Dear colleague,

A perfectly absorbing target in one or two dimensions has no steady diffusion-limited rate coefficient. The coefficient falls to zero as $t^{-1/2}$ on a line and as the inverse logarithm of time on a plane. I derive both laws below, obtain the probability that a target has captured nothing, and evaluate the planar result for an island on a model terrace.

## Premises

1. Point particles diffuse independently, with a constant isotropic diffusion coefficient $D$, in an unbounded space of dimension $d$. None is added, and none is removed except at the target.
2. A single target is fixed at the origin and keeps its size. It is a segment of half-length $R$, a disc of radius $R$ or a sphere of radius $R$, for $d=1,2,3$. It absorbs each particle at first contact.
3. At $t=0$ the particles are Poisson distributed outside the target, with uniform mean density $c$.

Write the mean density at distance $r$ from the origin as $c\,p(r,t)$. Then $p$ is the bounded solution of

$$\frac{\partial p}{\partial t}=D\nabla^2p=\frac{D}{r^{d-1}}\frac{\partial}{\partial r}\left(r^{d-1}\frac{\partial p}{\partial r}\right),\qquad p(R,t)=0,\quad p(r,0)=1. \tag{1}$$

I define the rate coefficient $k(t)$ so that $c\,k(t)$ is the mean number of captures per unit time. Fick's law gives

$$k(t)=\Omega_dR^{d-1}D\left.\frac{\partial p}{\partial r}\right|_{r=R},\qquad \Omega_1=2,\quad\Omega_2=2\pi,\quad\Omega_3=4\pi. \tag{2}$$

The value $\Omega_1=2$ counts both sides of the segment. The dimension of $k$ is length$^d$ per time.

## The stationary equation

In a stationary state the same current crosses every radius, so $\Omega_dr^{d-1}D\,dp/dr=k$. Integrating outward from $p(R)=0$ gives, for $d=1,2,3$ respectively,

$$p=\frac{k}{2D}(r-R),\qquad p=\frac{k}{2\pi D}\ln\frac rR,\qquad p=\frac{k}{4\pi D}\left(\frac1R-\frac1r\right).$$

In three dimensions the condition $p\to1$ at large $r$ fixes $k=4\pi DR$. In one and two dimensions the profile grows without bound unless $k=0$, and then it vanishes everywhere. No stationary profile therefore joins an absorbing boundary to a finite, nonzero distant density, and we must keep the time dependence.

Let a tilde denote the Laplace transform, $\tilde p(r,s)=\int_0^\infty e^{-st}p(r,t)\,dt$, and put $q=\sqrt{s/D}$ with positive real part. Equation (1) becomes

$$D\nabla^2\tilde p-s\tilde p+1=0,\qquad \tilde p(R,s)=0. \tag{3}$$

Its bounded solution is the constant $1/s$ plus the decaying homogeneous solution that cancels this constant at $r=R$.

## One dimension

The decaying solution is $e^{-qr}$, so Eqs. (3) and (2) give

$$\tilde p=\frac{1-e^{-q(r-R)}}{s},\qquad \tilde k=\frac{2Dq}{s}=2\sqrt{\frac Ds}.$$

Since $s^{-1/2}$ is the transform of $(\pi t)^{-1/2}$,

$$\boxed{k(t)=\sqrt{\frac{4D}{\pi t}}}\qquad(d=1). \tag{4}$$

This holds for every $t>0$ and is independent of $R$. You can confirm it by inserting the profile $p=\operatorname{erf}[(r-R)/\sqrt{4Dt}]$ into Eqs. (1) and (2). The depleted zone widens as $\sqrt{Dt}$, and the gradient at the target falls in inverse proportion.

## Two dimensions

The decaying solution is now the modified Bessel function $K_0(qr)$. With $z=qR$ and $K_0'=-K_1$,

$$\tilde p=\frac1s\left[1-\frac{K_0(qr)}{K_0(z)}\right],\qquad \tilde k=\frac{2\pi D}{s}\,\frac{zK_1(z)}{K_0(z)}. \tag{5}$$

For small $z$ we have $zK_1\to1$ and $K_0\simeq-\ln(z/2)-\gamma$, where $\gamma$ = 0.5772 is Euler's constant. Hence

$$s\tilde k\simeq\frac{4\pi D}{\ln[4D/(sR^2)]-2\gamma}\qquad(s\to0). \tag{6}$$

To invert Eq. (5), fold the Bromwich contour around the cut along the negative real $s$ axis. No poles are crossed, because $K_0$ has no zeros for $|\arg z|\le\pi/2$. The large arcs contribute nothing by Jordan's lemma, since $\tilde k$ falls as $s^{-1/2}$. The small circle around the origin contributes nothing, since $s\tilde k\to0$ by Eq. (6). The values on the two banks of the cut are complex conjugates, which leaves

$$k(t)=-\frac1\pi\int_0^\infty e^{-\sigma t}\operatorname{Im}\tilde k(-\sigma+i0)\,d\sigma .$$

On the upper bank $z=ix$ with $x=R\sqrt{\sigma/D}$, and $K_0(ix)=-\frac\pi2[Y_0(x)+iJ_0(x)]$, where $J_0$ and $Y_0$ are the ordinary Bessel functions. Define $M(x)=J_0^2(x)+Y_0^2(x)$. The Wronskian $J_0Y_0'-J_0'Y_0=2/(\pi x)$ then gives

$$\operatorname{Im}\frac{zK_1(z)}{K_0(z)}=-x\operatorname{Im}\frac{d}{dx}\ln(Y_0+iJ_0)=\frac{2}{\pi M(x)}.$$

Thus $\operatorname{Im}\tilde k=-4D/(\sigma M)$. Using $d\sigma/\sigma=2\,dx/x$ and the reduced time $\tau=Dt/R^2$, we obtain

$$k(t)=\frac{8D}{\pi}\int_0^\infty\frac{e^{-x^2\tau}}{x\,M(x)}\,dx\qquad(d=2). \tag{7}$$

The integral converges for every $\tau>0$, because near $x=0$ the integrand behaves as $1/(x\ln^2x)$. At each $x$ the integrand is positive and decreases to zero as $\tau$ grows. So $k$ decreases strictly, and by dominated convergence its limit is zero.

## The long-time law on the plane

For $\tau\gg1$ the exponential confines the integral to small $x$, where

$$M(x)=\left[1+\frac4{\pi^2}\left(\ln\frac x2+\gamma\right)^2\right]\left[1+O(x^2)\right].$$

Dropping the last factor makes an error of order $1/\tau$, smaller than any power of $1/\ln\tau$. Introduce

$$y=x^2\tau,\qquad w=\ln y+\gamma,\qquad \Lambda=\ln(4\tau)-\gamma .$$

Then $\ln(x/2)+\gamma=(w-\Lambda)/2$ and $dx/x=dy/(2y)$, so Eq. (7) becomes

$$k\simeq4\pi D\int_0^\infty\frac{e^{-y}\,dy}{y\,[\pi^2+(\Lambda-w)^2]}=4\pi D\int_0^\infty e^{-y}G(y)\,dy,\qquad G=\frac1\pi\operatorname{arccot}\frac{\Lambda-w}{\pi}.$$

The second form follows by parts, with the arccotangent taken between $0$ and $\pi$. The boundary terms vanish because $G\to0$ as $y\to0$ and $0<G<1$.

The region $|w|>\Lambda/2$ carries a weight of order $e^{-\Lambda/2}$ under $e^{-y}dy$. In the remaining region we can expand

$$G=\frac1\Lambda+\frac{w}{\Lambda^2}+\frac{w^2-\pi^2/3}{\Lambda^3}+\dots$$

The first two derivatives of the gamma function at unit argument give $\int_0^\infty e^{-y}w\,dy=0$ and $\int_0^\infty e^{-y}w^2\,dy=\pi^2/6$. Term-by-term integration therefore yields

$$\boxed{k(t)=\frac{4\pi D}{\ln(4Dt/R^2)-\gamma}\left[1-\frac{\pi^2}{6\Lambda^2}+O(\Lambda^{-3})\right]}\qquad(d=2). \tag{8}$$

In terms of $L=\ln(4Dt/R^2)-2\gamma=\Lambda-\gamma$, the same expansion reads $k=4\pi D\,[1/L-\gamma/L^2+O(L^{-3})]$. The form $4\pi D/L$ is thus a correct leading term, and the form $4\pi D/\Lambda$ absorbs the second term as well.

## Survival of the target

The mean number of captures up to time $t$ is $c\,W(t)$, with $W(t)=\int_0^tk(t')\,dt'$. Let $S(t)$ be the probability that no capture has occurred. This is also the survival probability of a static target among mobile traps that destroy it on first contact.

Consider the particles that start in a finite region of size $V$ outside the target. Let $b$ be the probability that one of them, placed uniformly in that region, reaches the target by time $t$. Their number $m$ is Poisson distributed and their paths are independent, so the probability that none arrives is

$$\sum_{m=0}^\infty e^{-cV}\frac{(cV)^m}{m!}(1-b)^m=e^{-cVb}.$$

Here $cVb$ is the mean number of captures from the region, which tends to $cW$ as the region fills space. Hence $S=e^{-cW}$. On the line, integration of Eq. (4) gives

$$\boxed{S(t)=\exp\left(-4c\sqrt{Dt/\pi}\right)}\qquad(d=1). \tag{9}$$

On the plane, integration of Eq. (7) gives

$$W(t)=\frac{8R^2}{\pi}\int_0^\infty\frac{1-e^{-x^2\tau}}{x^3M(x)}\,dx. \tag{10}$$

For its long-time form, use $d\Lambda/dt=1/t$ to find

$$\frac{d}{dt}\,\frac{t}{\Lambda-1}=\frac1\Lambda-\frac{1}{\Lambda(\Lambda-1)^2}.$$

By Eq. (8) this equals $k/(4\pi D)$ up to terms of order $\Lambda^{-3}$. Early times add a constant to $W$, so

$$\boxed{S(t)=\exp\left\{-\frac{4\pi cDt}{\ln(4Dt/R^2)-\gamma-1}\left[1+O(\Lambda^{-2})\right]\right\}}\qquad(d=2). \tag{11}$$

In both dimensions $-t^{-1}\ln S\to0$, so $S$ decays more slowly than any exponential with a fixed positive rate. Equations (4), (7), (9) and (10) hold at all positive times under premises 1–3. Equations (8) and (11) require $\Lambda\gg1$ in addition.

## What a steady supply changes

Suppose you relax premise 1, depositing particles uniformly at a rate $F$ per unit length or area and removing each at a fixed rate $s$. The stationary density $n$ obeys $D\nabla^2n-sn+F=0$ and vanishes at $r=R$. Comparison with Eq. (3) shows that $n=F\tilde p$.

The distant density is $F/s$ and the capture current is $F\tilde k$, so their ratio is $s\tilde k(s)$. This steady coefficient equals $2\sqrt{Ds}$ on the line and follows Eq. (6) on the plane for small $s$. It depends on the lifetime $1/s$ imposed on the particles, and it vanishes as that lifetime grows without bound.

## An island on a model Fe(100) terrace

Take a metal electrode layer grown by Fe/Fe(100) epitaxy at $T$ = 300 K, with deposition stopped at $t=0$, and model it by premises 1–3. A circular island is the static target, the adatoms are the independent mobile particles, and $k/D$ is the island's capture number.

I assume a square lattice of spacing $a$ = 0.3 nm, a hopping barrier $E$ = 0.45 eV, an island radius $R$ = 2 nm and an adatom density $c$ = 10⁹ cm$^{-2}$. I also assume that the attempt frequency in each of the four jump directions is the Debye frequency $\nu=k_B\Theta_D/h$. With $\Theta_D$ = 470 K for bcc iron (compiled value, Wikipedia), $\nu$ = 9.79 × 10¹² s$^{-1}$. The results rest on these assumptions and belong to the model.

Each direction has the jump rate $\Gamma=\nu e^{-E/k_BT}$. Equating the mean-square displacement $4\Gamma a^2t$ to $4Dt$ gives $D=\Gamma a^2$ = 2.43 × 10⁴ nm$^2$/s, so that $R^2/D$ = 0.165 ms. Numerical integration of Eqs. (7) and (10) gives the following values, each set beside its long-time form.

| $t$ (s) | $\tau$ | $k/D$, Eq. (7) | $4\pi/\Lambda$ | $cW$, Eq. (10) | $4\pi cDt/(\Lambda-1)$ | $S=e^{-cW}$ |
|---|---|---|---|---|---|---|
| 0.01 | 60.7 | 2.36 | 2.56 | 0.00727 | 0.00780 | 0.993 |
| 0.1 | 607 | 1.68 | 1.74 | 0.0481 | 0.0491 | 0.953 |
| 1 | 6070 | 1.29 | 1.32 | 0.355 | 0.358 | 0.701 |
| 10 | 6.07 × 10⁴ | 1.05 | 1.06 | 2.80 | 2.82 | 0.0606 |

The form $4\pi/\Lambda$ exceeds the full capture number by 8.4 % in the first row and by 1.3 % in the last. Between these rows the capture number falls by a factor of 2.25, although $D$ and $R$ stay fixed. If you took the coefficient at 0.01 s for a steady one, you would predict a probability of 0.0033 that the island has captured no adatom after 10 s. The time-dependent coefficient gives the larger probability 0.061.

The capture number falls less with each decade of time but never becomes constant, as you can see from the plot of Eq. (7) for this island, with $R$ = 2 nm and $D$ = 2.43 × 10⁴ nm$^2$/s. The long-time forms $4\pi/\Lambda$ and $4\pi/L$ both lie above the full result and approach it as $t$ grows. The form $4\pi/\Lambda$, which absorbs the second term of the expansion, is the closer throughout.

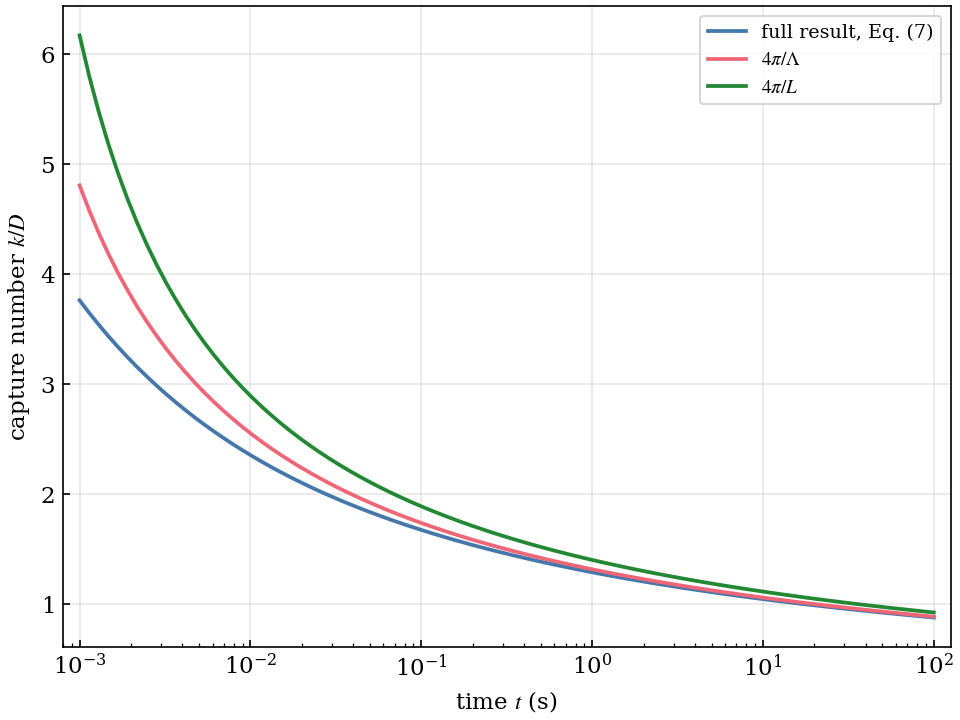

